Dear colleague,

A dot that is turned slightly against the crystal axes has different in-plane $g$-factors along $[110]$ and $[1\bar{1}0]$. The light-hole admixture formula
\begin{equation}
|\delta g|=\frac{6|\kappa|\gamma_2\hbar^2\,|\langle k_x^2-k_y^2\rangle|}{m_0\Delta}
\label{eq:aligned}
\end{equation}
misses this, because it leaves out the cubic Zeeman term, with coefficient $q$, and assumes that the principal axes of the dot lie along $[100]$ and $[010]$. Here is where the assumption of alignment enters, and what replaces the formula when both are put right.

\textbf{Premises.} Let $x,y,z$ lie along $[100],[010],[001]$, with growth along $z$. Hole energies count upwards, $J_i$ are the spin-3/2 matrices in the standard phase convention, and $\{A,B\}=(AB+BA)/2$. The well is unstrained, so the mixing comes from the Luttinger terms
\begin{equation}
H_k=-\frac{\hbar^2}{2m_0}\Big[2\gamma_2\sum_i k_i^2J_i^2+4\gamma_3\sum_{i<j}\{k_i,k_j\}\{J_i,J_j\}\Big].
\label{eq:lutt}
\end{equation}
Heavy and light holes share one real envelope, a function of $z$ times an in-plane function, and the light-hole level lies $\Delta$ above the heavy-hole level. The Zeeman energy is $2\mu_B\sum_i(\kappa J_i+qJ_i^3)B_i$. I keep first order in $1/\Delta$, with $\kappa$ alone in the mixing, and leave out the vector potential.

\textbf{Where the assumption enters.} Let the dot's principal axis $u$ make an angle $\varphi$ with $x$, counted from $x$ towards $y$, and let $v$ be perpendicular to $u$ in the plane. With $\langle k_uk_v\rangle=0$ and $K=\langle k_u^2\rangle-\langle k_v^2\rangle$,
\begin{equation}
\langle k_x^2-k_y^2\rangle=K\cos2\varphi,\qquad
\langle k_xk_y\rangle=\tfrac12K\sin2\varphi .
\end{equation}
Alignment sets the second average to zero and thereby removes $\gamma_3$. Without it, the element of $H_k$ between $J_z=3/2$ and $-1/2$, which equals that between $1/2$ and $-3/2$, is
\begin{equation}
M=-\frac{\sqrt3\,\hbar^2K}{2m_0}\left(\gamma_2\cos2\varphi-i\gamma_3\sin2\varphi\right).
\end{equation}

\textbf{The correction.} An in-plane field couples $3/2$ to $1/2$, and $-1/2$ to $-3/2$, with strength $\sqrt3\,\kappa\mu_B(B_x-iB_y)$. Two paths therefore join the heavy-hole states, and together they give $-2M\sqrt3\,\kappa\mu_B(B_x-iB_y)/\Delta$. The cubic term joins them directly with $\tfrac32q\mu_B(B_x+iB_y)$. Define
\begin{equation}
A_j=\frac{6\kappa\gamma_j\hbar^2K}{m_0\Delta},\qquad j=2,3 .
\end{equation}
Matching to $\tfrac12\mu_B\,\boldsymbol\sigma\cdot g\mathbf B$, with pseudospin up for $J_z=3/2$ and down for $-3/2$, gives
\begin{equation}
g=\begin{pmatrix}A_2\cos2\varphi+3q & -A_3\sin2\varphi\\ A_3\sin2\varphi & A_2\cos2\varphi-3q\end{pmatrix}.
\label{eq:tensor}
\end{equation}
At $\varphi=0$ the mixing part is $A_2$, whose magnitude is Eq.~\eqref{eq:aligned}. At $\varphi=90^\circ$ it changes sign relative to $3q$: the squeezing axis sets that sign.

The first correction is the pair of off-diagonal entries $\mp2\varphi A_3$. Your measurement gives the Zeeman splitting, $|g|\mu_BB$. For a field at angle $\theta$ from $[100]$, Eq.~\eqref{eq:tensor} yields
\begin{align}
|g|^2={}&A_2^2\cos^22\varphi+A_3^2\sin^22\varphi+9q^2\nonumber\\
&+6q\left(A_2\cos2\varphi\cos2\theta-A_3\sin2\varphi\sin2\theta\right).
\label{eq:gsq}
\end{align}
The part linear in $\varphi$ is $-12qA_3\varphi\sin2\theta$. It vanishes along $[100]$ and $[010]$, and it needs both $q$ and the mixing. Along $[110]$, where $\theta=45^\circ$, the shift is
\begin{equation}
\delta|g|=-\frac{6qA_3\varphi}{\sqrt{A_2^2+9q^2}} ,
\label{eq:shift}
\end{equation}
and along $[1\bar{1}0]$ it has the opposite sign.

\textbf{Size in your well.} Take $\Delta=10$ meV. The remaining inputs are assumed model parameters: $\gamma_2=4$, $\gamma_3=5.5$, $\kappa=3.4$, $q=0.07$, and an in-plane envelope $\exp(-u^2/2\ell_u^2-v^2/2\ell_v^2)$ with $\ell_u=20$ nm and $\ell_v=40$ nm. This envelope has $K=(\ell_u^{-2}-\ell_v^{-2})/2$. For the misalignment I assume $\varphi=5^\circ$, converted to radians in Eq.~\eqref{eq:shift}. The model then gives:
\begin{itemize}
\item the aligned mixing term, $A_2=0.583$, beside $3q=0.210$;
\item off-diagonal entries of magnitude $2\varphi A_3=0.140$, which is 24\% of $A_2$;
\item along $[110]$, an aligned value $|g|=0.620$ and a first-order shift of $-0.047$, or $-7.7$\%;
\item from the full Eq.~\eqref{eq:gsq}, $|g|=0.578$ along $[110]$ and $0.672$ along $[1\bar{1}0]$.
\end{itemize}

The direction of largest $|g|$ also moves. For $qA_2>0$ and $|\varphi|<45^\circ$, Eq.~\eqref{eq:gsq} puts it at
\begin{equation}
\theta_{\max}=-\tfrac12\arctan\!\left(\frac{\gamma_3}{\gamma_2}\tan2\varphi\right),
\end{equation}
here $-6.81^\circ$. It turns against the dot, and by a larger angle.

Compared with an aligned dot, whose $|g|$ is the same along both diagonals, the dot turned by $5^\circ$ has a smaller $|g|$ along $[110]$ and a larger one along $[1\bar{1}0]$. The figure shows both cases from Eq.~\eqref{eq:gsq} against the field angle $\theta$, with $\Delta=10$ meV, $q=0.07$ and the other well and envelope parameters held at the values above. The maximum of the turned dot's curve lies at negative $\theta$, while that of the aligned dot lies at $\theta=0$.

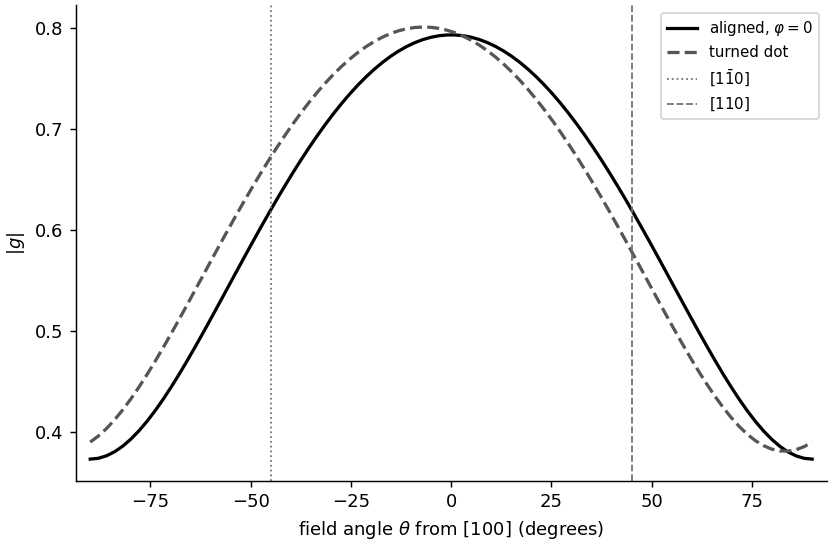

\textbf{A test for you.} Measure $|g|$ along both diagonals. Within these premises,
\begin{equation}
|g|^2_{[1\bar{1}0]}-|g|^2_{[110]}=12\,qA_3\sin2\varphi .
\end{equation}
For nonzero $q$ and $A_3$, equal values mean that the dot's principal axes lie along $[100]$ and $[010]$. Unequal values call for the $\gamma_3$ entries of Eq.~\eqref{eq:tensor}.

With best regards